# Why the centre of a stacked wafer receives less phosphorus

Dear colleague,

Between two stacked wafers the source gas must diffuse inwards from the rim while both facing surfaces consume it. The concentration therefore falls towards the centre. For a gap that is thin compared with the wafer radius, I derive below

$$\frac{c(r)}{c(R)}=\frac{I_0(fr/R)}{I_0(f)},\qquad f^2=\frac{2kR^2}{D_g s},$$

where $I_0$ is the modified Bessel function of the first kind and order zero. For small $f$ the relative deficit at the centre is $f^2/4$. It is proportional to the total pressure if $D_g$ varies as $1/P$ and $k$ stays fixed.

## 1. Premises and notation

Two flat, coaxial discs of radius $R$ face each other across a clear distance $s$. The radial coordinate is $r$, and $z$ is measured from the midplane, so the faces lie at $z=\pm s/2$. I assume the following.

1. POCl₃ is treated as the one phosphorus-carrying species. It is dilute in the carrier gas and reacts at the wafer faces, not in the gas.
2. The gap is isothermal and at uniform total pressure $P$. There is no net gas flow in it, so transport follows Fick's law with a constant coefficient $D_g$.
3. The state is steady and axially symmetric.
4. Each face consumes the species at the rate $kc$ per unit area and time. The uptake velocity $k>0$ is the same everywhere on both faces.
5. The gas outside the stack holds the rim at a uniform concentration $c(R,z)=C$.

Fick's law and conservation of the species give, inside the gap,

$$\frac{1}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)+\frac{\partial^2 c}{\partial z^2}=0. \tag{1}$$

The diffusive flux into each face equals the uptake there:

$$-D_g\frac{\partial c}{\partial z}=kc\ \text{ at } z=\frac{s}{2},\qquad D_g\frac{\partial c}{\partial z}=kc\ \text{ at } z=-\frac{s}{2}. \tag{2}$$

The signs differ because the outward direction is $+z$ at the upper face and $-z$ at the lower one.

## 2. The balance across the gap

Define the average across the gap,

$$\bar c(r)=\frac1s\int_{-s/2}^{s/2}c(r,z)\,dz .$$

Integrate (1) over $z$. The second term becomes the difference of $\partial c/\partial z$ between the two faces. By (2) and the symmetry of the problem under $z\to-z$, this difference is $-2kc_f/D_g$, where $c_f(r)$ is the concentration at either face. Hence

$$\frac{1}{r}\frac{d}{dr}\left(r\frac{d\bar c}{dr}\right)=\frac{2k}{D_g s}\,c_f . \tag{3}$$

The factor 2 counts the two consuming faces. Now replace both $\bar c$ and $c_f$ by a single function $c(r)$. Section 4 proves that this is correct in the limit $s/R\to0$ at fixed $f$.

With $x=r/R$ and $g(x)=c(r)/C$, equation (3) becomes

$$\frac1x\frac{d}{dx}\left(x\frac{dg}{dx}\right)=f^2g,\qquad f^2=\frac{2kR^2}{D_gs},\qquad g(1)=1. \tag{4}$$

The number $f^2$ compares uptake with radial supply. The two faces together consume at a rate of order $2\pi R^2kC$, while diffusion through the rim area $2\pi Rs$ over a distance $R$ supplies at a rate of order $2\pi sD_gC$. The ratio of these two rates is $kR^2/(D_gs)=f^2/2$.

## 3. The radial profile

Try a power series $g=\sum_{m\ge0}a_mx^{2m}$. Since

$$\frac1x\frac{d}{dx}\left(x\frac{d}{dx}x^{2m}\right)=4m^2x^{2m-2},$$

equation (4) requires $4m^2a_m=f^2a_{m-1}$ for $m\ge1$. Repeated use of this relation gives

$$a_m=\frac{a_0}{(m!)^2}\left(\frac{f^2}{4}\right)^m,$$

so that

$$g(x)=a_0\sum_{m=0}^{\infty}\frac{1}{(m!)^2}\left(\frac{fx}{2}\right)^{2m}=a_0I_0(fx).$$

The series converges for every $x$. By Abel's formula, the Wronskian of two independent solutions of (4) is a nonzero constant divided by $x$. A second solution therefore diverges as $\ln x$ at the axis, and a finite concentration excludes it. The rim condition sets $a_0=1/I_0(f)$, and

$$g(x)=\frac{I_0(fx)}{I_0(f)}. \tag{5}$$

## 4. Proof of the thin-gap step

The replacement $c_f=\bar c$ can be justified by enclosing the solution of the full problem (1)–(2) between two known functions. Consider

$$\varphi(r,z)=\cos(\lambda z)\,\frac{I_0(\lambda r)}{I_0(\lambda R)} .$$

The radial part of (1) multiplies $\varphi$ by $\lambda^2$ and the axial part multiplies it by $-\lambda^2$, so $\varphi$ satisfies (1). With $u=\lambda s/2$, the face conditions (2) become

$$u\tan u=b,\qquad b=\frac{ks}{2D_g}. \tag{6}$$

The left side rises continuously from zero to infinity on $0<u<\pi/2$, so there is one root in this interval. I take that root.

**Comparison rule.** Let $w$ satisfy (1) and (2), with $w\ge0$ at the rim. Then $w\ge0$ throughout the gap. To see this, suppose that $w$ had a negative minimum. By the maximum principle for Laplace's equation it would lie on the boundary, and since $w\ge0$ at the rim, it would lie on a face. At such a minimum the outward normal derivative cannot be positive. But (2) makes this derivative equal to $-kw/D_g$, which is positive for negative $w$. This is a contradiction.

At the rim, $\cos u\le\varphi\le1$. The functions $c-C\varphi$ and $C\varphi/\cos u-c$ are therefore non-negative there. Both satisfy (1) and (2), because these equations are linear and homogeneous. The comparison rule gives, everywhere in the gap,

$$C\varphi\le c\le\frac{C\varphi}{\cos u}. \tag{7}$$

Now let $s/R\to0$ at fixed $f$. From the definitions,

$$b=\frac{f^2s^2}{4R^2}\to0,$$

so (6) gives $u\to0$. Moreover,

$$(\lambda R)^2=\frac{4u^2R^2}{s^2}=f^2\frac{u^2}{b}=f^2\frac{u}{\tan u}\to f^2 .$$

Both $\cos u$ and $\cos(\lambda z)$ tend to 1, the latter because $|\lambda z|\le u$. The two bounds in (7) therefore merge, and $c/C$ tends to $I_0(fr/R)/I_0(f)$ at every height $z$. This proves (5) in the stated limit.

For a finite gap, (7) also bounds the concentration on the wafer surface at the centre. Setting $r=0$ and $z=s/2$ gives

$$\frac{\cos u}{I_0(\lambda R)}\le\frac{c_f(0)}{C}\le\frac{1}{I_0(\lambda R)}. \tag{8}$$

## 5. The deficit at the centre

Define the relative centre deficit as

$$\delta=1-\frac{c(0)}{c(R)}=1-\frac1{I_0(f)}. \tag{9}$$

To find its size without truncating a series, multiply (4) by $x$ and integrate from the axis, where $x\,dg/dx=0$:

$$x\frac{dg}{dx}=f^2\int_0^x y\,g(y)\,dy. \tag{10}$$

Divide by $x$, integrate from 0 to 1 and exchange the order of the two integrations. The integral of $1/x$ from $y$ to 1 is $\ln(1/y)$, so

$$\delta=f^2\int_0^1 y\ln\!\left(\frac1y\right)g(y)\,dy. \tag{11}$$

The weight in this integral satisfies

$$\int_0^1y\ln\!\left(\frac1y\right)dy=\frac14 .$$

By (5) $g$ is positive, and by (10) it does not decrease towards the rim. It therefore lies between $g(0)=1-\delta$ and $g(1)=1$. Put these two bounds into (11) and write $q=f^2/4$:

$$(1-\delta)q\le\delta\le q .$$

Solving the left inequality for $\delta$ gives

$$\frac{q}{1+q}\le\delta\le q. \tag{12}$$

Thus $\delta/q\to1$ as $f\to0$, which is the promised result:

$$\delta\simeq\frac{f^2}{4}=\frac{kR^2}{2D_gs}\qquad(f\to0). \tag{13}$$

The series of $I_0$ supplies the next term,

$$\delta=\frac{f^2}{4}-\frac{3f^4}{64}+O(f^6),$$

and the shape across the wafer to leading order,

$$1-\frac{c(r)}{c(R)}\simeq\frac{f^2}{4}\left(1-\frac{r^2}{R^2}\right).$$

The uptake per unit area is $kc$, so the same profile describes the local supply of phosphorus to the surface, provided that each consumed molecule delivers the same amount of phosphorus at every radius. The area average of $1-r^2/R^2$ over the disc is $1/2$. To leading order, the mean uptake therefore lies $f^2/8$ below the rim value, half the centre deficit.

## 6. What pressure does

At fixed temperature and for a given carrier gas, take $D_g$ inversely proportional to total pressure. If its value is $D_1$ at pressure $P_1$, then $D_g(P)=D_1P_1/P$ and

$$q(P)=\frac{kR^2}{2D_1s}\,\frac{P}{P_1}. \tag{14}$$

With $k$, $R$ and $s$ fixed, $q$ is proportional to $P$. By (12), the deficit $\delta$ approaches the same proportionality as $q\to0$. At finite $q$, it falls short of the linear rule by at most the fraction $q/(1+q)$ of that rule's value.

The rim concentration $C$ has cancelled. Under the premises above, a richer bubbler feed at unchanged $P$ and $k$ raises the uptake at every radius by the same factor and leaves $\delta$ unchanged.

## 7. Illustration: a low-pressure POCl₃ run

Take wafers of diameter 200 mm at a total pressure of 100 mbar. The model parameters are an assumed gap $s=$ 4 mm, an assumed diffusion coefficient $D_g=$ 8 cm²/s at this pressure and the furnace temperature, and an assumed uptake velocity $k=$ 0.005 cm/s. The numbers below belong to this model.

The definition in (4) gives $f^2=$ 0.312 and $f=$ 0.559. The centre deficit then follows in two ways:

- The small-$f$ rule (13) gives 7.81 %.
- The Bessel formula (9) gives 7.38 %.

The thin-gap step can be checked for the same parameters. Equation (6) has $b=$ 1.25 × 10⁻⁴, and the bounds (8) place the deficit on the wafer surface at the centre between 7.3783 % and 7.3841 %. The Bessel formula, printed to the same number of figures, gives 7.3786 %, which lies between them.

Now lower the pressure to 50 mbar at the same temperature, gap and $k$. The diffusion coefficient becomes 16 cm²/s, and (9) gives a deficit of 3.79 %. The pressure has fallen by a factor of 2.0 and the deficit by a factor of 1.94. The second factor is the smaller one because $f$ is finite. In this model, the lower pressure brings the phosphorus supply at the centre from 92.6 % to 96.2 % of its value at the rim.

As the pressure rises, the centre deficit falls further and further below the linear rule (13), while staying above the lower bound in (12). The three curves show the Bessel formula (9), the linear rule and this lower bound against total pressure. The wafer diameter of 200 mm, the gap $s=$ 4 mm and the uptake velocity $k=$ 0.005 cm/s are held fixed, and $D_g$ varies as $1/P$ from its value of 8 cm²/s at 100 mbar.

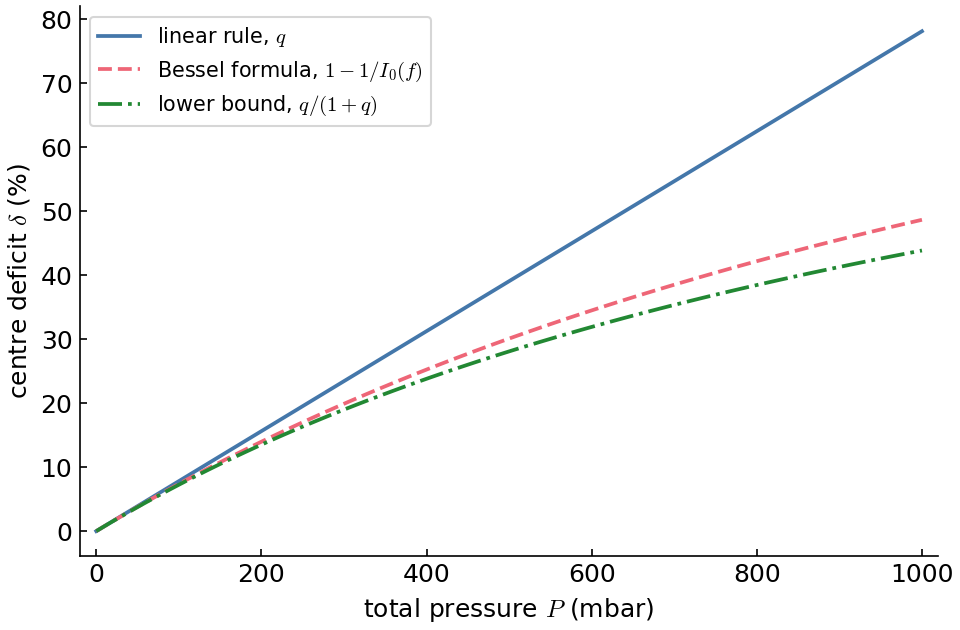

